1. The premises.

The molecule is a linear, centrosymmetric chain of four atoms in a ¹Σg⁺ electronic state, with the molecule-fixed z axis along the chain. The eight displacements across the axis span 2πg + 2πu. Removing two translations (πu) and two rotations (πg) leaves two doubly degenerate bends, called ν₄ (πg) and ν₅ (πu). Bend t = 4, 5 has dimensionless normal coordinates xₜ, yₜ, scaled so that its ground state is proportional to exp(−ρₜ²/2), where

Qₜ± = xₜ ± iyₜ = ρₜ exp(±iφₜ).

Its quantum numbers are vₜ and the vibrational angular momentum lₜ = −vₜ, −vₜ + 2, …, vₜ. Energies are wavenumbers, angular momenta are in units of ħ, and X stands for J(J + 1). The results hold under three premises.

(a) The states of given v₄ and v₅ form an isolated block, described by an effective Hamiltonian with the symmetry of the molecule.

(b) This Hamiltonian contains vibrational terms up to fourth degree in coordinates and momenta, a rigid rotor with one constant B for the block, and for each bend the rotational anisotropy defined in note 6. Centrifugal distortion and nuclear spin are omitted.

(c) The projection k of the total angular momentum on z is vibrational, so that k = l₄ + l₅ and J ≥ |k|.

2. Where the square roots come from.

Take one bend, and let c₁ and c₂ be the annihilation operators of its x and y motions, with x = (c₁ + c₁†)/√2 and y = (c₂ + c₂†)/√2. The combinations a = (c₁ − ic₂)/√2 and b = (c₁ + ic₂)/√2 are again the annihilation operators of two independent oscillators. Substitution gives

Q⁺ = a† + b,  Q⁻ = a + b†,  v = a†a + b†b,  l = a†a − b†b.

A state therefore holds m = (v + l)/2 quanta of type a and n = (v − l)/2 of type b. For both bends we fix the phases by

|v, l⟩ = (a†)ᵐ(b†)ⁿ|0⟩/√(m! n!).  (1)

The operator K⁺ = a†b turns one b quantum into an a quantum, with amplitude √[(m + 1)n]. Its adjoint K⁻ = b†a does the reverse, with amplitude √[m(n + 1)]. In terms of v and l,

K⁺|v, l⟩ = ½√[(v − l)(v + l + 2)] |v, l + 2⟩,
K⁻|v, l⟩ = ½√[(v + l)(v − l + 2)] |v, l − 2⟩.  (2)

The reflection σ, which sends y to −y, interchanges a and b. It thus interchanges K⁺ and K⁻, and by (1) it sends |v, l⟩ to |v, −l⟩ with no phase factor.

3. Why a single constant r couples the bends.

An operator that keeps v₄ and v₅ contains, for each bend, as many creation as annihilation operators. Up to fourth degree it is then a polynomial of at most second degree in vₜ, lₜ, Kₜ⁺ and Kₜ⁻. Axial symmetry conserves l₄ + l₅, so each K⁺ must be paired with a K⁻. By (2), a pair within one bend is diagonal and is a quadratic polynomial in vₜ and lₜ.

Symmetry under σ removes the diagonal terms that are odd in the l's, and it gives K₄⁺K₅⁻ and K₄⁻K₅⁺ the same coefficient. These two operators are adjoints of each other, so that coefficient is real. What remains is

H(vib) = G + g₄₄l₄² + g₅₅l₅² + g₄₅l₄l₅ + r(K₄⁺K₅⁻ + K₄⁻K₅⁺),  (3)

where G is constant within the block. Multiplying the two amplitudes of (2), each with its factor ½, gives

⟨l₄ + 2, l₅ − 2|H(vib)|l₄, l₅⟩ = (r/4)[(v₄ − l₄)(v₄ + l₄ + 2)(v₅ + l₅)(v₅ − l₅ + 2)]^(1/2).  (4)

This is the vibrational l-resonance. It passes two units of angular momentum from one bend to the other, keeps k, and does not depend on J.

4. The four states of v₄ = v₅ = 1.

Label the states by the signs of l₄ and l₅, in that order, and put E₀ = G + g₄₄ + g₅₅. The states |−,+⟩ and |+,−⟩ have k = 0 and the common diagonal energy E₀ − g₄₅. For l₄ = −1 and l₅ = +1 each of the four factors under the root in (4) equals two, so the element joining them is r. A real symmetric matrix of order two with equal diagonal elements is diagonalised by the sum and the difference:

|Σ±⟩ = (|−,+⟩ ± |+,−⟩)/√2,  E(Σ±) = E₀ − g₄₅ ± r at J = 0.  (5)

Since σ interchanges the two kets, the superscript is the eigenvalue of σ. The two levels are 2|r| apart, and Σ⁺ is the lower one when r < 0.

The states |+,+⟩ and |−,−⟩ have k = ±2 and form a Δ state. The r term annihilates both, because K⁺ gives zero on |1, +1⟩ and K⁻ gives zero on |1, −1⟩. Their vibrational energy is E₀ + g₄₅, displaced by 2g₄₅ from the midpoint of the Σ pair. By premise (c) the Δ levels begin at J = 2, so this energy is an origin and not a level at J = 0. All four states are u, being products of one g and one u quantum.

5. What r measures.

From (1), the wavefunction of |1, ±1⟩ is π^(−1/2) ρ exp(±iφ − ρ²/2). Let χ = φ₄ − φ₅ be the angle between the two bending displacements. Apart from Gaussians and constant factors, the states (5) are

Σ⁺: ρ₄ρ₅ cos χ = x₄x₅ + y₄y₅,
Σ⁻: ρ₄ρ₅ sin χ = y₄x₅ − x₄y₅.

The probability in Σ⁺ is greatest when the two bends share a plane, and in Σ⁻ when their planes are perpendicular.

A potential term βρ₄²ρ₅² cos 2χ distinguishes these shapes. The mean of each ρₜ² is 2, and the mean of cos 2χ is +½ with the weight cos²χ and −½ with the weight sin²χ. The first-order shifts are therefore ±2β.

The operators give the same factor. The term equals (β/2)[(Q₄⁺Q₅⁻)² + (Q₄⁻Q₅⁺)²], and the part of (Q±)² that keeps v is twice K±. Within the block it becomes 2β(K₄⁺K₅⁻ + K₄⁻K₅⁺), a contribution 2β to r.

6. How rotation brings in q₄ and q₅.

Take the rotational functions |J, k, M⟩ proportional to the complex conjugates of the Wigner D functions, with Condon–Shortley phases. The space-fixed projection M is conserved and is dropped from the notation. The molecule-fixed components Jx, Jy obey commutation rules of reversed sign, so R⁺ = Jx − iJy raises k and R⁻ = Jx + iJy lowers it:

R±|J, k⟩ = √[X − k(k ± 1)] |J, k ± 1⟩.

The rigid rotor contributes B(Jx² + Jy²) = B(X − k²). A bend singles out a direction across the axis, so symmetry allows different rotational constants along that direction and perpendicular to it. We define qₜ as the coefficient of this anisotropy:

qₜ[(xₜJx + yₜJy)² − ½ρₜ²(Jx² + Jy²)] = (qₜ/4)[(Qₜ⁺R⁺)² + (Qₜ⁻R⁻)²].

The equality follows from xₜJx + yₜJy = ½(Qₜ⁺R⁺ + Qₜ⁻R⁻) and R⁺R⁻ + R⁻R⁺ = 2(Jx² + Jy²). Replacing (Q±)² by twice K± gives the Hamiltonian of the block,

H = H(vib) + B(X − k²) + H₄ + H₅,
Hₜ = (qₜ/2)[Kₜ⁺(R⁺)² + Kₜ⁻(R⁻)²].  (6)

Each Hₜ changes lₜ and k together by ±2 and so respects premise (c). For vₜ = 1 the nonzero amplitude in (2) is 1. The two rotational steps from k = 0 to k = ±2 supply √X and √(X − 2). The element of Hₜ between a k = 0 state and a k = ±2 state that differ in the sign of lₜ is thus

uₜ = ½qₜw,  w = √[X(X − 2)] = √[(J − 1)J(J + 1)(J + 2)].  (7)

7. Which states are e and which are f.

The space inversion E* reverses all positions. Attach the molecular frame to the inverted molecule by turning the old frame through π about y. The x and z axes then reverse together with the displacements, while the y axis does not, so the vibrational coordinates undergo σ. The Wigner matrix of the same turn sends |J, k⟩ to (−1)^(J−k)|J, −k⟩. Together,

E*|l₄, l₅; J, k⟩ = (−1)^(J−k)|−l₄, −l₅; J, −k⟩.  (8)

Levels of parity (−1)^J are called e, and those of parity −(−1)^J are called f. For even k, equation (8) makes the sum of two mirror states e and their difference f. Hence Σ⁺ is e and Σ⁻ is f at each J, and the Δ state has one component of each kind:

|Δ(e)⟩ = (|+,+⟩ + |−,−⟩)/√2,
|Δ(f)⟩ = (|+,+⟩ − |−,−⟩)/√2.  (9)

For odd k the assignment is reversed. In the fundamental of bend t, the two steps from k = −1 to k = +1 each supply √X, so (6) joins l = −1 and l = +1 by qₜX/2. The sum, now f, is shifted by +qₜX/2 and the difference by −qₜX/2:

E(f) − E(e) = qₜX in the fundamental νₜ.  (10)

This ties the signs of q₄ and q₅ to the order of levels, in the same way for both bends.

8. Why the sum q₄ + q₅ and the difference q₄ − q₅ appear.

For J ≥ 2, order the basis as |+,+⟩, |−,+⟩, |+,−⟩, |−,−⟩ and put d = g₄₅ − 4B. By (3), (6) and (7), the matrix of H − E₀ − BX is

[ d     u₄     u₅     0  ]
[ u₄   −g₄₅    r      u₅ ]
[ u₅    r     −g₄₅    u₄ ]
[ 0     u₅     u₄     d  ]  (11)

The corner elements vanish because no term of (6) changes k by 4. The state |+,+⟩ is reached from |−,+⟩ by reversing l₄ and from |+,−⟩ by reversing l₅. A Σ state contains both starting points, so the two amplitudes interfere. With (5) and (9),

⟨Δ(e)|H|Σ⁺⟩ = ½(u₄ + u₅ + u₅ + u₄) = u₄ + u₅,
⟨Δ(f)|H|Σ⁻⟩ = ½(u₄ − u₅ − u₅ + u₄) = u₄ − u₅,
⟨Δ(e)|H|Σ⁻⟩ = ½(u₄ − u₅ + u₅ − u₄) = 0,
⟨Δ(f)|H|Σ⁺⟩ = ½(u₄ + u₅ − u₅ − u₄) = 0.

The two zeros express the conservation of parity. The matrix separates into an e block on Σ⁺, Δ(e) and an f block on Σ⁻, Δ(f). Each is specified by its Σ energy from (5), its coupling W, and its gap δ, the Δ diagonal element minus the Σ one:

W(e) = ½(q₄ + q₅)w,  δ(e) = 2g₄₅ − 4B − r,
W(f) = ½(q₄ − q₅)w,  δ(f) = 2g₄₅ − 4B + r.  (12)

For J = 0 and J = 1 there is no Δ partner, and the Σ energies are E₀ − g₄₅ ± r + BX.

9. What depends on convention.

Suppose each |v₅, l₅⟩ is multiplied by i^l₅. The elements of K₅± change sign, so (11) appears with −r and −q₅ in place of r and q₅. The same change puts a factor (−1)^l₅ into the action of σ, so the sums of kets become Σ⁻ and Δ(f). Each level keeps its energy and parity. Reading "Σ⁺ lies at +r and couples through q₄ + q₅" from the sums of kets therefore presupposes the phases (1).

The term −Bk² may also be moved into (3). Since k² = l₄² + l₅² + 2l₄l₅, this replaces g₄₅ by g₄₅′ = g₄₅ − 2B, and the same gaps read 2g₄₅′ ∓ r. We keep the unprimed constant.

10. Solving the two blocks.

Measured from its Σ diagonal element, either block has the secular equation λ(λ − δ) = W². For δ ≠ 0 the roots are λ = −s and λ = δ + s, with

s = (δ/2)[√(1 + 4(W/δ)²) − 1].  (13)

The shift s has the sign of δ, so the two levels move apart whichever lies higher. Naming each level after the state it becomes as W → 0,

E(Σ⁺) = E₀ + BX − g₄₅ + r − s(e),
E(Δ(e)) = E₀ + BX + g₄₅ − 4B + s(e),
E(Σ⁻) = E₀ + BX − g₄₅ − r − s(f),
E(Δ(f)) = E₀ + BX + g₄₅ − 4B + s(f).  (14)

Define θ by tan 2θ = 2(W/δ) with |θ| < π/4, so that s = W tan θ. Substitution in the block shows that the Σ-like eigenvector is cos θ|Σ⟩ − sin θ|Δ⟩. The Δ-like one, orthogonal to it, is sin θ|Σ⟩ + cos θ|Δ⟩. If δ = 0 and W ≠ 0, the roots are ±W and the mixtures are equal. If q₄ = q₅, the f block stays diagonal at each J.

11. What the coupling does at low J.

For 2|W| < |δ| the binomial series of (13) gives s = W²/δ − W⁴/δ³ + …. By (12) its first term is C·X(X − 2), with

C(e) = (q₄ + q₅)²/[4δ(e)],  C(f) = (q₄ − q₅)²/[4δ(f)].

To this order the rotational energy of each Σ state is (B + 2C)X − CX². It has the form of centrifugal distortion with constant C, although premise (b) contains no such term. The Δ doubling is

E(Δ(e)) − E(Δ(f)) = s(e) − s(f) ≈ [C(e) − C(f)]X(X − 2).  (15)

For r = 0 the two gaps are equal and the right side reduces to q₄q₅X(X − 2)/δ. The product q₄q₅ appears because passing from |+,+⟩ to |−,−⟩ requires both l₄ and l₅ to be reversed.

12. Which levels absorb from the ground state.

As a further premise, let the transition moment be the part of the molecule-fixed dipole that is bilinear in the two bends, with no dependence on rotation. Products of Q₄± and Q₅± carry angular momentum 0 or ±2 about z, whereas the transverse components of a vector carry ±1. The bilinear dipole thus lies along z. This component is even under σ, which fixes its form:

μz = μ₄₅(x₄x₅ + y₄y₅) = ½μ₄₅(Q₄⁺Q₅⁻ + Q₄⁻Q₅⁺).

Acting on the vibrational ground state, it gives (μ₄₅/√2)|Σ⁺⟩. The f levels contain no Σ⁺ and receive no line strength. The ground levels are e by (8), and a dipole transition reverses parity and changes J by at most 1, so the e levels are reached in P and R lines. For a given lower level and upper J, the Σ⁺-like level takes the fraction cos²θ(e) of the line strength and the Δ(e)-like level takes sin²θ(e).

13. Numbers for a model of C₂D₂ in ν₄ + ν₅.

Take a linear chain D–C–C–D with masses m(C) = 12 amu and m(D) = 2.014 amu, and assumed bond lengths L(CC) = 1.2 Å and L(CD) = 1.05 Å. Its moment of inertia is

I = 2(m(C)[L(CC)/2]² + m(D)[L(CC)/2 + L(CD)]²).

With Planck's constant h and the speed of light c, we use B = h/(8π²cI) = 0.8598 cm⁻¹ for the block. The remaining parameters are also assumed: g₄₅ = 3 cm⁻¹, r = −4 cm⁻¹, q₄ = 0.003 cm⁻¹ and q₅ = 0.0035 cm⁻¹. All the results below belong to this model.

Relative to E₀, equation (5) puts Σ⁺ at -7.00 cm⁻¹ and Σ⁻ at 1.00 cm⁻¹, a separation of 8.00 cm⁻¹. The Δ origin lies at 3.00 cm⁻¹, and including −4B gives d = -0.439 cm⁻¹. The gaps are δ(e) = 6.561 cm⁻¹ and δ(f) = -1.439 cm⁻¹. Their signs are opposite, so rotation pushes Δ(e) up and Δ(f) down.

The plot below shows the four levels (14) for these parameters, measured from E₀ + BX, with J treated as a continuous variable. The e levels, coupled through q₄ + q₅, move strongly apart, while the f levels, coupled through q₄ − q₅, hardly shift, so the Δ doubling comes mostly from Δ(e). A little above J = 30 the rising Δ(e) curve crosses Σ⁻ without interacting with it, because the two have opposite parity.

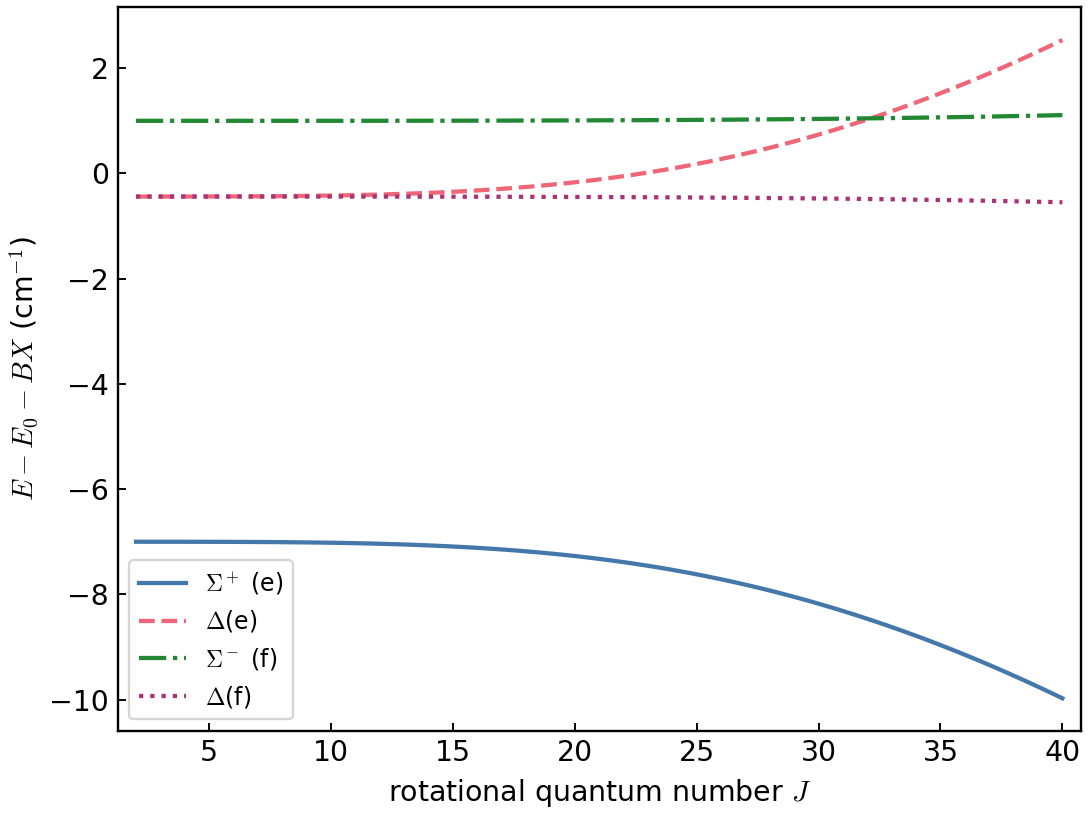

Equations (12) to (14) give the following values in cm⁻¹, with the levels measured from E₀ + BX.

Quantity | J = 10 | J = 30
W(e) | 0.3542 | 3.0192
W(f) | -0.0272 | -0.2322
Σ⁺ level | -7.0191 | -8.1780
Σ⁻ level | 1.0005 | 1.0365
Δ(e) level | -0.4202 | 0.7387
Δ(f) level | -0.4398 | -0.4758

The Σ⁺ levels acquire the apparent distortion constant C(e) = 1.61 × 10⁻⁶ cm⁻¹. At J = 10 the Δ doubling is 0.01959 cm⁻¹, and the leading term in (15) gives 0.01964 cm⁻¹. At J = 30 the corresponding values are 1.215 and 1.427 cm⁻¹. In both cases the e block supplies most of the doubling, despite its wider gap, because q₄ and q₅ add there. The share of the line strength that passes from Σ⁺ to Δ(e) rises from 0.289 % at J = 10 to 13.2 % at J = 30.